Angular momentum transfer in the asymmetry parameter β: an inverse problem for 2s ionisation of oxygen

1. Premises and conventions

An atom absorbs one photon, in first order and in the electric dipole approximation. It has angular momentum J₀ and parity π₀, and its sublevels M₀ are equally populated. The electron leaves along the unit vector n with orbital momentum l. The ion, of parity π_c, and the electron spin form a remainder with angular momentum J_c and projection M_c, which is summed over. One value of J_c is treated; several values add as intensities.

Angular momenta are in units of ħ. Clebsch–Gordan coefficients and spherical harmonics have Condon–Shortley phases. The photon has j_γ = 1 and projection q on the z axis. For linear polarisation q = 0 and z lies along the polarisation vector ε. For circular polarisation q = +1 and z lies along the beam. With linear polarisation and cos θ = n·ε, the asymmetry parameter β is defined by

dσ/dΩ = (σ/4π) [1 + β P₂(cos θ)], P₂(x) = (3x² − 1)/2.

The angular momentum transfer is the vector

j_t = j_γ − l = J_c − J₀.

Write j for its quantum number and μ for its projection. Both (l, j, 1) and (J₀, j, J_c) satisfy the triangle rule. Parity conservation requires (−1)^l = −π₀π_c, so the transfers fall into two classes.

Parity-favoured: π₀π_c = (−1)^j, with l = j ± 1. For j = 0 the value l = j − 1 is absent.

Parity-unfavoured: π₀π_c = −(−1)^j, with l = j ≥ 1.

2. The incoherent sum

The ionisation amplitude is a rotationally invariant map from atom and photon to remainder and electron. Expand it in the coupling scheme in which the photon splits into l and j, and j is added to J₀:

f(M_c, M₀; n) = (2J_c + 1)^(−1/2) Σ_j (2j + 1) ⟨J₀ M₀, j μ|J_c M_c⟩ F_jμ(n),

F_jμ(n) = Σ_l S_l(j) ⟨l m, j μ|1 q⟩ Y_lm(n). (1)

Here μ = M_c − M₀ and m = q − μ. Equation (1) defines the reduced amplitudes S_l(j). They do not depend on the projections, and they contain all phase factors of the outgoing wave.

Square (1), sum over M₀ and M_c, and use the orthogonality relation

Σ_(M₀,M_c) ⟨J₀ M₀, j μ|J_c M_c⟩ ⟨J₀ M₀, j′ μ′|J_c M_c⟩ = δ_jj′ δ_μμ′ (2J_c + 1)/(2j + 1).

The cross terms between different transfers cancel:

dσ/dΩ = K Σ_j (2j + 1) Σ_μ |F_jμ(n)|². (2)

K collects the factors common to all j, including 1/(2J₀ + 1). Integrate one term over n. The Y_lm are orthonormal and the squared coefficients sum to 1, so

σ(j) = K (2j + 1) Σ_l |S_l(j)|².

For linear polarisation each j term of (2) is quadratic in ε and unchanged when n and ε are rotated together. It is therefore a combination of ε·ε and (n·ε)², and has the form σ(j)[1 + β(j)P₂]/4π. Adding the terms gives

β = Σ_j w_j β(j), w_j = σ(j)/σ, Σ_j w_j = 1. (3)

3. The asymmetry of one transfer

One direction suffices to fix β(j). Take n = ε, where P₂ = 1, Y_l0 = √[(2l + 1)/4π], and the harmonics with m ≠ 0 vanish. The coefficients needed are

⟨j+1 0, j 0|1 0⟩ = (−1)^j √[3(j + 1)/((2j + 1)(2j + 3))],

⟨j−1 0, j 0|1 0⟩ = −(−1)^j √[3j/((2j − 1)(2j + 1))],

⟨j 0, j 0|1 0⟩ = 0.

Unfavoured transfer. The intensity along ε vanishes, so β(j) = −1 whatever the amplitude. The distribution is sin²θ.

Favoured transfer. Write S₊ and S₋ for the amplitudes with l = j + 1 and l = j − 1. Along ε,

F_j0 = (−1)^j √[3/(4π(2j + 1))] [√(j + 1) S₊ − √j S₋].

Equate K(2j + 1)|F_j0|² to σ(j)[1 + β(j)]/4π:

1 + β(j) = 3 |√(j + 1) S₊ − √j S₋|² / [(2j + 1)(|S₊|² + |S₋|²)]. (4)

Expanding the square,

β(j) = [(j + 2)|S₊|² + (j − 1)|S₋|² − 3√(j(j + 1)) (S₊S₋* + S₊*S₋)] / [(2j + 1)(|S₊|² + |S₋|²)]. (5)

The sign of the interference term belongs to the phase convention of (1). The Cauchy–Schwarz inequality applied to (4) gives −1 ≤ β(j) ≤ 2.

4. The Cooper–Zare limit

Let one electron leave a shell of orbital momentum l₀, with the other electrons frozen and a continuum wave that depends neither on spin nor on the final term. The dependence on M₀ and M_c then lies in the matrix element of the operator that removes the electron. This operator has orbital rank l₀, so j = l₀ is the single transfer.

Let R₊, R₋ be the real radial dipole integrals for l = l₀ ± 1, and ξ₊, ξ₋ the phase shifts, Coulomb phase included. The one-electron amplitude along ε is

Σ_l (−i)^l exp(iξ_l) R_l ⟨l 0|cos θ|l₀ 0⟩ Y_l0 ∝ (l₀ + 1) R₊ exp(iξ₊) − l₀ R₋ exp(iξ₋).

Comparison with F_j0 gives S₊ = √(l₀ + 1) R₊ exp(iξ₊) and S₋ = √l₀ R₋ exp(iξ₋), up to a common factor. Then (5) becomes the Cooper–Zare formula,

β = [(l₀ + 1)(l₀ + 2)R₊² + l₀(l₀ − 1)R₋² − 6l₀(l₀ + 1)R₊R₋ cos(ξ₊ − ξ₋)] / [(2l₀ + 1)((l₀ + 1)R₊² + l₀R₋²)]. (6)

For an s electron, l₀ = 0, it gives β = 2 at every energy.

5. A model for the 2s ionisation of oxygen

Take the channel

O(2s²2p⁴ ³P) + photon → O⁺(2s2p⁴ ⁴P) + e⁻.

Assume a spin-independent Hamiltonian. The spins then factor out, and J₀ and J_c are replaced by the orbital momenta of atom and ion, both equal to 1. Both states are even, so l is odd. The transfers are j = 0 (favoured, l = 1), j = 1 (unfavoured, l = 1) and j = 2 (favoured, l = 1 or 3).

Assume further that the 2s electron leaves as a p wave, S₃(2) = 0. Section 3 gives β(0) = 2, β(1) = −1 and β(2) = 1/5. Hence

β = 2w₀ − w₁ + w₂/5, or 2 − β = 3w₁ + (9/5)w₂. (7)

Atom and photon couple to a total orbital momentum L = 0, 1, 2. So do ion and electron, in the terms ³S°, ³P°, ³D°. Let D_L be the amplitude between the two states of equal L, with the atom or ion written first in the coupling.

Use Cartesian states for the four vectors. The initial state is the dyad formed by the atomic vector and ε. Its trace part is multiplied by D₀, its antisymmetric part by D₁ and its symmetric traceless part by D₂. Contract the electron index with √(3/4π) n. For atomic state i and ionic state k this leaves

f_ki = √(3/4π) [a δ_ki cos θ + b ε_k n_i + c n_k ε_i],

a = (D₁ + D₂)/2, b = (D₂ − D₁)/2, c = (D₀ − D₂)/3. (8)

The transfer j is the rank of f_ki as a tensor in k and i. Split the bracket accordingly.

j = 0: (1/3)(3a + b + c) δ_ki cos θ, with squared norm |3a + b + c|² cos²θ/3.

j = 1: (1/2)(b − c)(ε_k n_i − n_k ε_i), with squared norm |b − c|² sin²θ/2.

j = 2: (1/2)(b + c)(ε_k n_i + n_k ε_i − (2/3)δ_ki cos θ), with squared norm |b + c|² (3 + cos²θ)/6.

These three shapes have β = 2, −1 and 1/5, as in (7). Integration over n gives

w₀ = |3a + b + c|²/(3N), w₁ = |b − c|²/N, w₂ = 5|b + c|²/(3N), (9)

where N = (|D₀|² + 3|D₁|² + 5|D₂|²)/3. If the three D_L are equal, b = c = 0 and the Cooper–Zare value β = 2 returns. Any difference between them makes w₁ or w₂ positive and lowers β.

6. Two multipoles of the ion

The value of β and the sum rule give two equations for three weights. Further information lies in the orbital state of the ion, taken with the electron direction integrated out.

Alignment, for linear polarisation. Define A = ⟨3M_c² − 2⟩/2. By axial symmetry the sublevels M_c = ±1 each have the population p of a Cartesian state perpendicular to ε. Thus A = 3p − 1. For such a state the b term of (8) vanishes. The a and c terms belong to different atomic states i and do not interfere. Hence p = (|a|² + |c|²)/N and

A = 3(|a|² + |c|²)/N − 1. (10)

Orientation, for circular polarisation. Define B = ⟨M_c⟩. Since M_c = μ + M₀, it is the mean transferred projection plus the mean projection B₀ of those atoms that are ionised.

By (2), transfer j occurs with the same weight w_j as before, and μ is distributed as ⟨1 m, j μ|1 1⟩². The projection theorem for l = 1 and j coupled to j_γ = 1 gives ⟨μ⟩ = j(j + 1)/4.

For q = +1 the atomic sublevels M₀ = +1, 0, −1 are ionised in the proportions

|D₂|², (|D₁|² + |D₂|²)/2, |D₀|²/3 + |D₁|²/2 + |D₂|²/6.

These follow from the squared coefficients ⟨1 M₀, 1 1|L M₀+1⟩² and add up to N. Therefore

B = (w₁ + 3w₂)/2 + B₀, B₀ = (5|D₂|² − 2|D₀|² − 3|D₁|²)/(6N). (11)

Solve (7), (11) and the sum rule for the weights, with B′ = B − B₀:

w₀ = (8 + 5β − 6B′)/18, w₁ = (10 − 5β − 6B′)/12, w₂ = (5/6)[B′ − (2 − β)/6]. (12)

7. The problem

The last assumption of the model is that the three D_L have equal moduli. Dropping a common factor, put

D₂ = 1, D₁ = exp(iφ₁), D₀ = exp(iφ₀).

The phase differences φ₀ and φ₁ are the unknown parameters. Now N = 3, B₀ = 0 and |a|² = 1 − |b|², with

|b|² = (1 − cos φ₁)/2, |c|² = 2(1 − cos φ₀)/9,

Re(bc*) = [cos φ₀ + cos φ₁ − cos(φ₁ − φ₀) − 1]/6.

Equations (7) and (9) to (11) reduce to β = 2(1 − |b|² − |c|²), A = |c|² − |b|² and B = |b|² + |c|² + (4/3)Re(bc*). In terms of the phases,

β = 5/9 + cos φ₁ + (4/9) cos φ₀,

A = −5/18 + (1/2) cos φ₁ − (2/9) cos φ₀,

B = 1/2 − (5/18) cos φ₁ − (2/9) cos(φ₁ − φ₀). (13)

Reversing both phases leaves (13) unchanged. These observables cannot determine the overall sign, and we fix it by the convention 0 ≤ φ₁ ≤ π.

The following data, for one photon energy, are made for the exercise and rounded as measured values would be:

β = 1.44 ± 0.03, A = −0.17 ± 0.01, B = 0.36 ± 0.01.

The standard errors u_β, u_A and u_B are independent. Find φ₀, φ₁ and the three weights, with their errors. The results are those of the model.

8. What β alone determines

The datum lies 19 standard errors below the Cooper–Zare value, so transfers other than j = 0 are present. Since β(0) = 2 and β(j) ≥ −1, equation (3) gives

1 − w₀ ≥ (2 − β)/3 = 0.187 ± 0.010.

This bound does not use the p-wave assumption. With that assumption, (7) also gives

1 − w₀ ≤ 5(2 − β)/9 = 0.311 ± 0.017.

9. The phases from β and A

The first two lines of (13) are linear in the cosines. Their solution is

cos φ₁ = β/2 + A, cos φ₀ = (9/4)(β/2 − A) − 5/4. (14)

Independent errors add in quadrature, so

u(cos φ₁) = (1/2)√(u_β² + 4u_A²), u(cos φ₀) = (9/4) u(cos φ₁). (15)

The data give cos φ₁ = 0.550 ± 0.018 and cos φ₀ = 0.752 ± 0.041. Both lie between −1 and 1, as the model requires. Their covariance is (9/16)(u_β² − 4u_A²). Their correlation coefficient is thus (u_β² − 4u_A²)/(u_β² + 4u_A²) = 0.38.

A change δx in x = cos φ changes the phase by

δφ = −δx/sin φ − cos φ (δx)²/(2 sin³φ) + …

To first order u(φ) = u(cos φ)/|sin φ|, which gives

φ₁ = 0.988 ± 0.022 rad, |φ₀| = 0.719 ± 0.062 rad.

At one standard error the ratio of the second term to the first is |cos φ| u(cos φ)/(2 sin²φ). It is 0.71 % for φ₁ and 3.5 % for φ₀. The ratio grows without bound towards the Cooper–Zare limit φ₀ = φ₁ = 0, where all three observables are stationary in the phases.

10. The relative sign from B

Two solutions remain, φ₀ = +|φ₀| and φ₀ = −|φ₀|. Each predicts a value of B through (13), and a set of weights through (12).

Equal signs: B = 0.133, with w₀ = 0.800, w₁ = 0.167, w₂ = 0.033.

Opposite signs: B = 0.377, with w₀ = 0.719, w₁ = 0.045, w₂ = 0.237.

By (7), the first solution ascribes most of 2 − β to the unfavoured transfer j = 1, and the second ascribes most of it to the favoured transfer j = 2.

To compare the predictions with the datum, carry the errors of β and A through to them. Let G be the matrix of derivatives of (β, A, B) with respect to (φ₀, φ₁). From (13) its rows are

β: (−(4/9) sin φ₀, −sin φ₁),

A: ((2/9) sin φ₀, −(1/2) sin φ₁),

B: (−(2/9) sin(φ₁ − φ₀), (5/18) sin φ₁ + (2/9) sin(φ₁ − φ₀)). (16)

The inverse of the block formed by the first two rows turns (δβ, δA) into phase changes. The third row turns these into a change of the prediction, g_β δβ + g_A δA. So (g_β, g_A) is the third row times that inverse. The residual r = B(datum) − B(predicted) then has the variance

u_r² = u_B² + g_β² u_β² + g_A² u_A².

Equal signs: r = 0.227 ± 0.012, or 19.5 standard errors from zero.

Opposite signs: r = -0.017 ± 0.022, or 0.8 standard errors from zero.

The solution with equal signs is rejected. The one with opposite signs reproduces B within one standard error.

The phase φ₀ is varied in the figure, which shows B from (13) with φ₁ held at 0.988 rad; the vertical lines mark the two values φ₀ = ±0.719 rad allowed by β and A. Unlike those two observables, B is not even in φ₀: its minimum lies at φ₀ = φ₁. The curve passes close to the datum B = 0.36 at the negative value and lies far below it at the positive one.

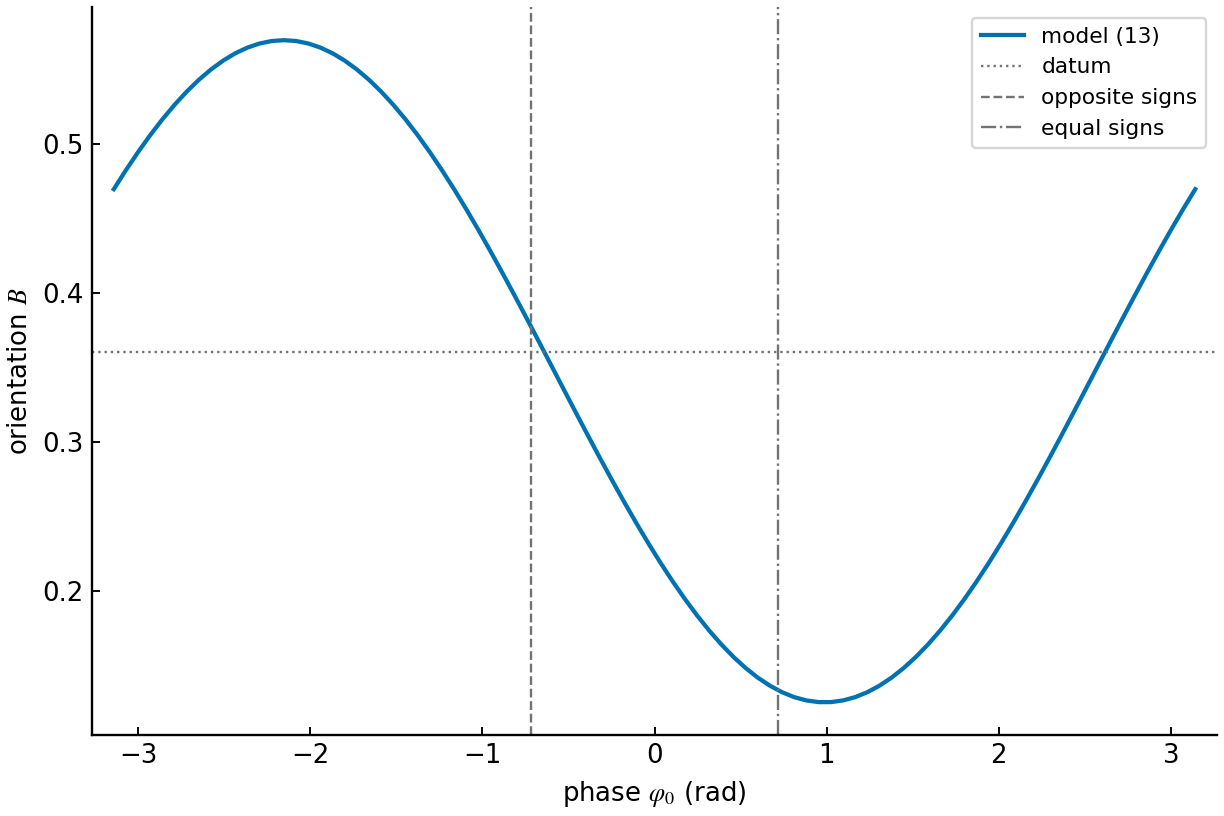

11. Fit to all three data

Let y = (β, A, B) be the column of data, y(φ) the model (13), and V = diag(u_β², u_A², u_B²). Minimise

χ² = [y − y(φ)]ᵀ V⁻¹ [y − y(φ)].

Linearise y(φ) about a trial point and set the gradient to zero. The correction to the phases is

δφ = C Gᵀ V⁻¹ [y − y(φ)], C = (Gᵀ V⁻¹ G)⁻¹. (17)

In the linearised model a data error δy shifts the solution by C Gᵀ V⁻¹ δy. The covariance of the phases is therefore C Gᵀ V⁻¹ V V⁻¹ G C = C.

Iterating (17) from the solution with opposite signs gives

φ₀ = -0.679 ± 0.039 rad, φ₁ = 0.977 ± 0.016 rad.

The correlation coefficient is 0.36, and χ² = 0.62 for one degree of freedom. The fitted observables are β = 1.461, A = -0.171 and B = 0.363.

12. The weights and their errors

With B₀ = 0, equation (12) is linear in y. The gradients of the weights are the rows

h₀ = (5/18, 0, −1/3), h₁ = (−5/12, 0, −1/2), h₂ = (5/6)(1/6, 0, 1).

Direct estimate. Insert the data for β and B in (12). The variance of w_j is h_j V h_jᵀ, and

w₀ = 0.724 ± 0.009, w₁ = 0.053 ± 0.013, w₂ = 0.222 ± 0.009.

The unfavoured weight exceeds three standard errors. The sum w₁ + w₂ lies between the bounds of Section 8.

Fitted estimate. Insert the fitted observables, whose covariance is G C Gᵀ. The variance of w_j is h_j G C Gᵀ h_jᵀ, and

w₀ = 0.729 ± 0.007, w₁ = 0.043 ± 0.002, w₂ = 0.228 ± 0.006.

The fit adds the datum A and the condition that three observables derive from two phases. This lowers the error of w₁ by a factor of 7.3; the condition, and so the gain, rests on equal moduli. In the fit, 2 − β is made up of 3w₁ = 0.129 from the unfavoured transfer and (9/5)w₂ = 0.410 from j = 2.

13. Carrying through an error in the moduli

Equation (12) holds for unequal moduli too, so these affect the direct estimate through the single number B₀. The true weights minus the direct estimates are

Δw₀ = B₀/3, Δw₁ = B₀/2, Δw₂ = −5B₀/6.

These shifts change neither the sum of the weights nor the average (7). Put |D_L| = 1 + η_L. To first order (11) gives

B₀ = (5η₂ − 2η₀ − 3η₁)/9.

If each |η_L| is at most η, then |B₀| ≤ 10η/9 to this order. For an assumed η = 0.02 the shifts of w₀, w₁ and w₂ reach 0.007, 0.011 and 0.019 in magnitude. The first two are below the standard errors of the direct estimate, and the third is about twice its standard error.

B₀ enters (12) in the same way as an error in B. Its bound stays below u_B if η < (9/10)u_B, that is, if each modulus lies within 0.9 % of a common value.